Silicon nitride stoichiometry from the index: does n add over bonds, or does n²?

I want the atomic ratio x = N/Si of a low-stress membrane nitride from its refractive index, n = 2.2. The formula I use treats the index as a mean over bonds. Here I test that one premise: that the quantity to be averaged is n itself.

Where the premise enters

I take a film of Si and N in which each Si has four bonds, each N has three bonds, all to Si, and no bond is left dangling. Per Si atom there are then 3x Si–N bonds. They use up 3x of the four Si valences, and the rest pair up into (4 − 3x)/2 Si–Si bonds. The Si–Si share of all bonds is

w = [(4 − 3x)/2] / [(4 − 3x)/2 + 3x] = (4 − 3x)/(4 + 3x),

and solving for x gives

x = (4/3)(1 − w)/(1 + w).   (1)

So far this is counting, and no optics has been used. The optics comes in with the next line, where n_Si is the index of amorphous silicon and n_N that of Si₃N₄:

n = w n_Si + (1 − w) n_N.   (2)

This is the premise under test. I call the share it yields w₀ = (n − n_N)/(n_Si − n_N). Put into (1), it gives the familiar result

x₀ = (4/3)(n_Si − n)/(n + n_Si − 2n_N).   (3)

Dropping it

I now let the bond polarisabilities add instead. My premises are a non-magnetic, isotropic film without absorption, all indices at one wavelength, the same volume v per bond for both bond types, and the macroscopic field E acting on every bond. A bond of type b carries the orientation-averaged dipole ε₀ a_b E. Summing the dipoles per volume gives

n² − 1 = [w a_SiSi + (1 − w) a_SiN]/v.

The pure end members fix a_SiSi/v = n_Si² − 1 and a_SiN/v = n_N² − 1, so (2) is replaced by

n² = w n_Si² + (1 − w) n_N².   (4)

For a given composition, the n² of (4) exceeds the square of the mean in (2) by w(1 − w)(n_Si − n_N)². The same bonds therefore give a higher index, and a measured n calls for fewer Si–Si bonds. I expect x to go up.

Solving (4) for w and factoring the differences of squares:

w = w₀ (n + n_N)/(n_Si + n_N) = w₀[1 − s(1 − w₀)],   s = (n_Si − n_N)/(n_Si + n_N).   (5)

The parameter s measures the index contrast of the end members. I hold w₀ fixed and expand in s. From (1), dx/dw = −(8/3)/(1 + w)², and from (5) the first-order change of w is −s w₀(1 − w₀). The first correction to x₀ is therefore

δx = (8/3) s w₀(1 − w₀)/(1 + w₀)².   (6)

It is positive between the end members and vanishes at both. Setting its derivative with respect to w₀ to zero gives 1 − 3w₀ = 0, so it peaks at w₀ = 1/3 with the value s/3.

I can also get the whole shift, by subtracting (1) at w₀ from (1) at w:

x − x₀ = (8/3) s w₀(1 − w₀)/[(1 + w₀)(1 + w)].

This is (6) times (1 + w₀)/(1 + w), which tells me what the first order leaves out.

Size for the membrane film

I assume model end-member indices n_Si = 4.0 and n_N = 2.0; the numbers below belong to this model.

Contrast s: 0.333
Si–Si share w₀ from (2): 0.100
Si–Si share w from (4): 0.0700
N/Si from (3): 1.091
First correction δx: 0.0661
N/Si with first correction: 1.157
N/Si from (4) without expansion: 1.159

The first correction raises N/Si by 6.1 percent. The unexpanded shift is 0.0680, larger than δx by the factor 1.028. With these end members the peak of (6) lies at n = 2.67 and amounts to 0.111, so the membrane film sits on the nitride side of the peak.

The unexpanded shift lies above the first correction at every index between the end members, and both vanish at the two ends. The curves show x − x₀ and δx against the film index n, with n_Si = 4.0 and n_N = 2.0 held fixed; the vertical line marks the membrane film at n = 2.2.

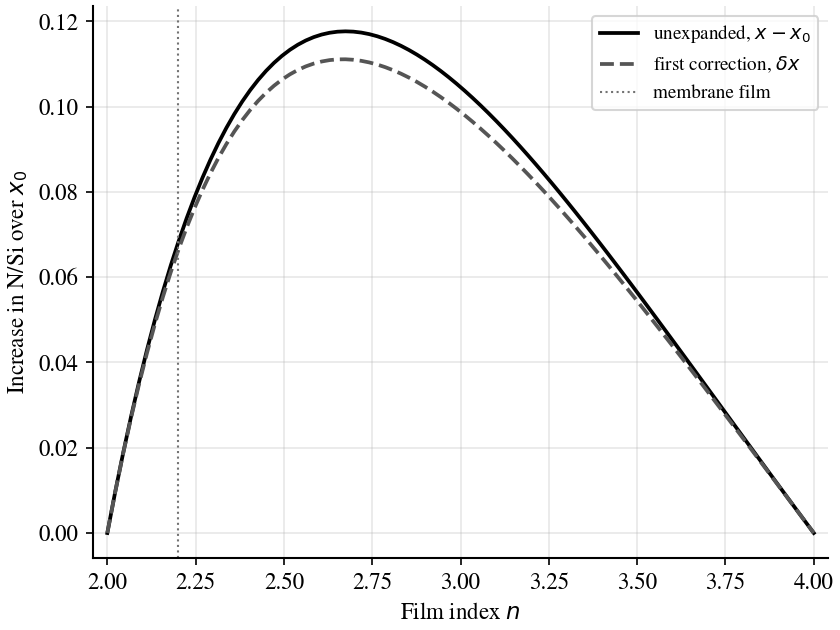

A form I can use at the bench

Since (3) is (1) with w₀ inserted, I can keep (3) and shift the index I enter. Replacing w₀ by the w of (5) amounts to replacing n by

n′ = n − (n − n_N)(n_Si − n)/(n_Si + n_N).

Equation (3) evaluated at n′ reproduces (4) in full, not just to first order. For this film the shift is 0.060, giving n′ = 2.14. Choosing n instead of n² as the additive quantity thus has the same effect on N/Si as reading the index too high by that amount.